Dear colleague, in a uniform-field model two trigger probabilities, the thickness and diameter of the avalanche layer, and one dark count over a known armed time fix both ionisation coefficients of your silicon diode and its dark generation rate. The link is a sum rule for the probability that a generated pair starts an avalanche.

## The readings

The readings below are made up for this exercise and rounded as data are. They describe a single-photon avalanche diode at 300 K and one fixed bias. The standard errors include the rounding and are taken as independent.

| Reading | Value | Standard error |
|---|---|---|
| $a$: trigger probability of an electron started at $x=0$ | 0.70 | 0.01 |
| $b$: trigger probability of a hole started at $x=W$ | 0.39 | 0.01 |
| $W$: thickness of the avalanche layer, µm | 1.00 | 0.02 |
| $d$: diameter of the active disc, µm | 10.0 | 0.1 |
| $N$: primary dark counts in 10 s of armed time | 4312 | $\sqrt N$ |

Armed time excludes the dead time after each count. Primary counts exclude afterpulses and cross-talk. I treat $N$ as Poisson distributed and the armed time $t$ as exact.

The unknowns are the ionisation coefficients $\alpha$ for electrons and $\beta$ for holes, both per unit length, and the generation rate $G$ per volume.

## The model and its sum rule

The layer fills $0<x<W$. Electrons drift towards $+x$ and holes towards $-x$, so electrons enter at $x=0$ and holes at $x=W$. The ionisation coefficients depend on the local field alone, the field stays fixed while an avalanche builds up, and all carriers act independently.

Let $P_e(x)$ and $P_h(x)$ be the probabilities that an electron or a hole started at $x$ triggers a self-sustaining avalanche. Write $q_e=1-P_e$ and $q_h=1-P_h$ for the probabilities of failure. A pair released together at $x$ fails if both carriers fail, so

$$P_p(x)=1-q_e(x)\,q_h(x).$$

Follow an electron over a short step $h$. With probability $\alpha h$ it ionises, which leaves two electrons and one hole. Otherwise it arrives at $x+h$. To first order in $h$,

$$q_e(x)=(1-\alpha h)\,q_e(x+h)+\alpha h\,q_e^2q_h .$$

The same argument for a hole, which moves to $x-h$, gives the second of the two equations

$$\frac{dq_e}{dx}=\alpha q_eP_p,\qquad \frac{dq_h}{dx}=-\beta q_hP_p .$$

An electron at $x=W$ leaves without ionising, so $q_e(W)=1$. Likewise $q_h(0)=1$. Dividing each equation by its $q$ and integrating across the layer gives

$$\int_0^W\alpha P_p\,dx=-\ln(1-a)\equiv L_e,\qquad \int_0^W\beta P_p\,dx=-\ln(1-b)\equiv L_h .$$

These two sum rules hold for position-dependent $\alpha$ and $\beta$ as well. From here on I take the field, and hence $\alpha$ and $\beta$, as uniform. With $J=\int_0^W P_p\,dx$ they become

$$\alpha J=L_e,\qquad \beta J=L_h .$$

Let $G$ also be uniform, let generation outside the layer contribute no counts, and let each generation event release a pair at once. With $A=\pi d^2/4$ the primary dark count rate is then

$$R=AGJ=\frac{AG}{\alpha}\ln\frac1{1-a}.$$

## Solving for the unknowns

The rate formula contains the product of $G$ and $1/\alpha$, so $R$ and $a$ alone can't separate them. The hole reading and the thickness supply what is missing.

Set $u=q_eq_h$. The two differential equations combine to

$$\frac{du}{dx}=(\alpha-\beta)\,u(1-u),$$

with $u(0)=1-a$ and $u(W)=1-b$. Since $\ln[u/(1-u)]$ grows linearly with slope $\alpha-\beta$,

$$(\alpha-\beta)W=\ln\frac{1-b}{b}-\ln\frac{1-a}{a}=D+S,$$

$$D=L_e-L_h,\qquad S=\ln\frac ab .$$

The sum rules also give $\alpha-\beta=D/J$. Equating the two expressions yields

$$J=W\frac{D}{D+S},\qquad \alpha=\frac{L_e}{J},\qquad \beta=\frac{L_h}{J},\qquad G=\frac{N}{tAJ}.$$

Your readings have $a>b$, so $D$ and $S$ are positive and the solution is unique. They give:

- $L_e=$ 1.20, $L_h=$ 0.494, $D=$ 0.710 and $S=$ 0.585.
- $J=$ 0.548 µm, which is a mean pair trigger probability $J/W=$ 0.548.
- $\alpha=$ 2.20 ± 0.06 µm⁻¹.
- $\beta=$ 0.90 ± 0.03 µm⁻¹.
- $R=N/t=$ 431 s⁻¹ and $G=$ 1.00 × 10¹³ cm⁻³ s⁻¹, with a relative standard error of 3.5 %.

The mean $J/W$ lies between $b$ and $a$, as it must: $P_p=1-u$ falls steadily from $a$ at $x=0$ to $b$ at $x=W$.

You can check the coefficients by running the model forward. The ratio of the sum rules gives $1-b=(1-a)^{\beta/\alpha}$. Insert this into the equation for $(\alpha-\beta)W$ and solve for $a$ with the inferred coefficients. The nonzero root is $a=$ 0.700, the reading you started from.

## How the errors carry through

I work to first order in the errors. Differentiating $\ln J=\ln W+\ln D-\ln(D+S)$ gives

$$\frac{\delta J}{J}=\frac{\delta W}{W}+c_a\,\delta a+c_b\,\delta b,$$

$$c_a=\frac{S/(1-a)-D/a}{D(D+S)},\qquad c_b=\frac{D/b-S/(1-b)}{D(D+S)} .$$

Here $c_a=$ 1.02 and $c_b=$ 0.937. The other quantities follow from their formulas:

$$\frac{\delta\alpha}{\alpha}=\frac{\delta a}{(1-a)L_e}-\frac{\delta J}{J},\qquad
\frac{\delta\beta}{\beta}=\frac{\delta b}{(1-b)L_h}-\frac{\delta J}{J},$$

$$\frac{\delta G}{G}=\frac{\delta N}{N}-2\frac{\delta d}{d}-\frac{\delta J}{J}.$$

The table shows the change in per cent when one reading rises by its standard error. The last row adds the entries of each column in quadrature.

| Raised reading | $\alpha$ | $\beta$ | $G$ |
|---|---|---|---|
| $a$ | 1.7 | −1.0 | −1.0 |
| $b$ | −0.94 | 2.4 | −0.94 |
| $W$ | −2.0 | −2.0 | −2.0 |
| $d$ | 0 | 0 | −2.0 |
| $N$ | 0 | 0 | 1.5 |
| Total | 2.8 | 3.3 | 3.5 |

One trap lies in the formula $J=L_e/\alpha$. Both $L_e$ and the inferred $\alpha$ rise with $a$, so part of the error cancels in their quotient. Treating them as independent would assign $J$ a relative error of 4.0 %. The correct propagation gives 2.4 %.

## From generation rate to lifetime

For generation through mid-gap centres, let $\tau_n$ and $\tau_p$ be the Shockley–Read–Hall electron and hole lifetimes. With the centre at the intrinsic level and the free-carrier densities in the depleted layer set to zero,

$$G=\frac{n_i^2}{\tau_pn_i+\tau_nn_i}=\frac{n_i}{\tau_n+\tau_p}.$$

I take equal effective densities of states for both bands, with an assumed value $N_0=$ 2.5 × 10¹⁹ cm⁻³. The intrinsic level then lies at mid-gap. With non-degenerate statistics and the silicon gap $E_g=$ 1.12 eV at 300 K (compiled value, Wing 2021),

$$n_i=N_0\,e^{-E_g/2k_BT},$$

which is 9.78 × 10⁹ cm⁻³. The model's lifetime sum is therefore $\tau_n+\tau_p=n_i/G=$ 0.977 ms.

At fixed $n_i$ this sum has the same relative error as $G$. The gap adds its own: lowering $E_g$ by 0.005 eV, half a unit of its last printed digit, raises $n_i$ and the lifetime sum by 10 %.

## The pair premise

A mid-gap centre releases its electron and its hole in separate steps. The value of $G$ above treats the two steps as simultaneous. Consider the opposite limit, in which every failed avalanche attempt dies out before the centre's next emission. In the steady state, without capture, electrons and holes are each emitted at the rate $G$ per volume, and each carrier has its own chance to trigger. Then $J$ in the rate formula is replaced by

$$K=\int_0^W(P_e+P_h)\,dx=J+\int_0^W P_eP_h\,dx .$$

The integral needs the separate profiles. Dividing the equation for $q_e$ by that for $u$ gives $d\ln q_e/d\ln u=\alpha/(\alpha-\beta)$, and the hole equation follows in the same way. With the boundary values,

$$q_e=\left(\frac{u}{1-b}\right)^{\alpha/(\alpha-\beta)},\qquad
q_h=\left(\frac{u}{1-a}\right)^{-\beta/(\alpha-\beta)},$$

$$u(x)=\left[1+\frac{a}{1-a}\,e^{-(\alpha-\beta)x}\right]^{-1}.$$

Integration gives $K=$ 0.614 µm. The same count rate now implies $G=$ 8.94 × 10¹² cm⁻³ s⁻¹, lower by 11 %, and a lifetime sum of 1.09 ms. This shift exceeds the standard error of $G$ from the readings, so quote the release limit together with $G$. The coefficients $\alpha$ and $\beta$ are the same in both limits, because they follow from $a$, $b$ and $W$ without the dark count.

Going from $J$ to $K$ replaces $P_p$ by $P_e+P_h$ in the integral; both are plotted across the layer, together with the separate profiles, for $a=$ 0.70, $b=$ 0.39 and $W=$ 1.00 µm. The two curves meet at the faces, where one carrier leaves without ionising, and the sum lies higher in between. The area between them is $K-J=$ 0.066 µm.

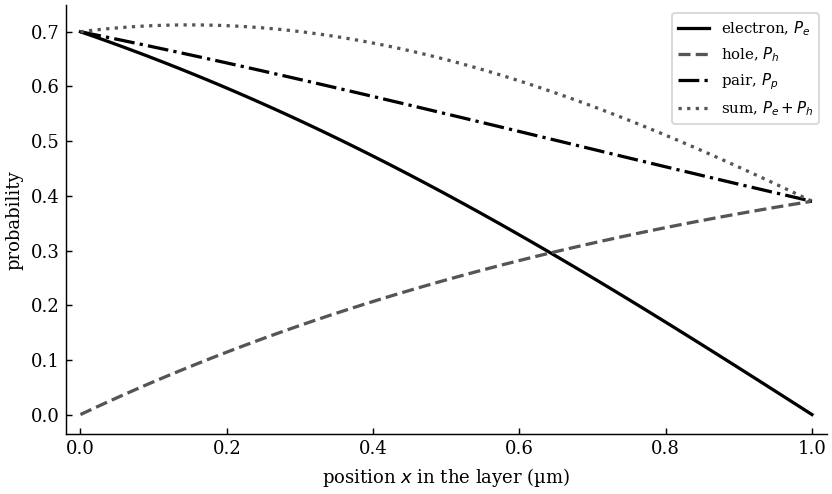

